# Reading an arc diagram: what does freezing a shell switch off?

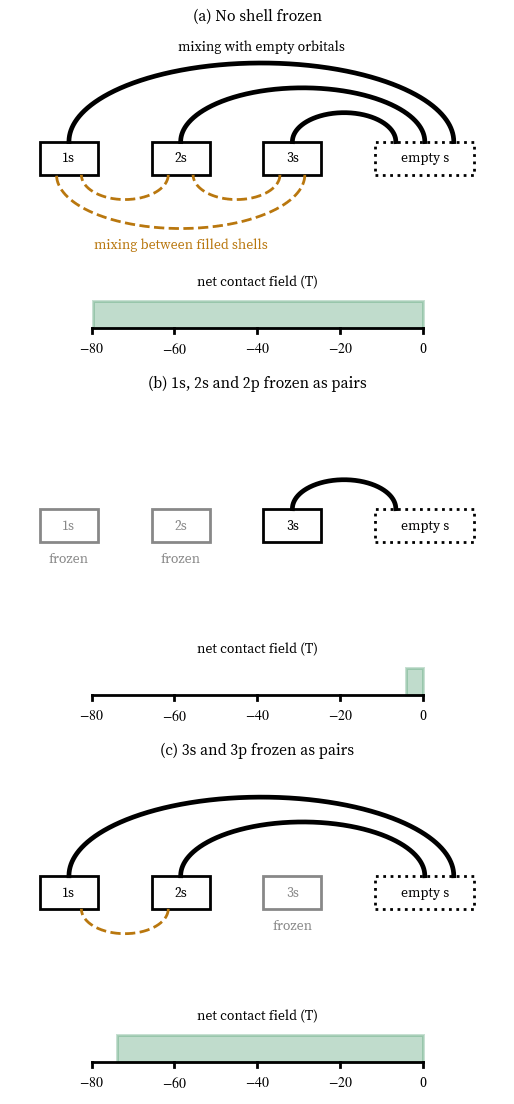

The three panels show one calculation run with three settings. The system is a free Mn²⁺ ion, whose five unpaired 3d electrons all have the same spin. The result is the contact field: the magnetic field at the nucleus caused by unequal densities of spin-up and spin-down electrons there. Only s orbitals reach the nucleus, so only they get boxes.

The method, unrestricted Hartree–Fock, lets the two electrons of an s pair have different orbitals. They need them, because the 3d electrons act differently on the two spins through exchange, a quantum effect between electrons of like spin. Each s orbital adjusts by mixing in a little of other orbitals. An arc marks such a mixing.

The setting is the list of frozen shells. In a frozen shell, both electrons must share one fixed orbital. Its box turns grey and loses every arc, since the remaining orbitals aren't allowed to mix with it either.

## Let the bars test the arcs

Read the arcs as a wiring plan: they show which mixings are allowed, while their height and thickness say nothing about strength. The green bar gives the net outcome. It runs left from zero because the field points against the magnetic moment of the electron spins.

Start with (b), where a single arc survives, from 3s to the empty orbitals. Its bar is about 4 T long. Now read the bar in (c), where 3s is frozen and the inner shells are free, and add the two lengths. Compare the sum with the bar in (a): they agree to within a few tesla.

Next, do the same sum with the arcs. Put those of (b) and (c) together and look for what is still missing from (a). All the solid arcs are there, but two dashed ones are absent, both ending at 3s. Apparently the net field hardly notices them.

They are not weak, though. Worked out separately, the 2s–3s mixing shifts the 2s share of the field by about −75 T and the 3s share by about +75 T. One shell gains what the other loses.

A little trigonometry shows why. Let two filled orbitals of the same spin have the values $a$ and $b$ at the nucleus. Mixing them by an angle $\theta$ gives

$$a'=a\cos\theta+b\sin\theta,\qquad b'=b\cos\theta-a\sin\theta.$$

Density is the square of the orbital value. Square both and add: the cross terms cancel, and $\cos^2\theta+\sin^2\theta=1$ leaves

$$a'^2+b'^2=a^2+b^2.$$

The total density of that spin has not changed, so neither has the field. An empty orbital has no electron to supply the balancing square, which is why solid arcs can change the total.

The small mismatch between the bars has room for another effect: a frozen group also stops passing on its own spin imbalance to the other shells. How much of the gap this explains has not been tested.

## Choose the setting by the question

Freezing inner shells is a common way to save work, as they take little part in bonding. For this field it is a costly choice: about twenty bars like the one in (b) would fit into the bar in (a). The outermost s shell is free to respond, yet most of the answer has gone.

Panel (c) locates the loss in the inner shells, but it leaves both 1s and 2s free, so its bar can't tell them apart. A term-by-term estimate can: the solid arc from 2s brings about −75 T, and the one from 1s, the widest in the drawing, less than 1 T.

The model leaves out relativity and electron correlation beyond Hartree–Fock, so use the bars to compare settings, not to predict a measured spectrum.

Now sketch a fourth panel, with every s and p shell frozen as pairs. All three filled boxes are grey and no arcs remain. Each spin-up s electron has a partner with exactly the same density at the nucleus, so you can draw the bar without running the calculation: its length is zero, even with five unpaired electrons in the ion.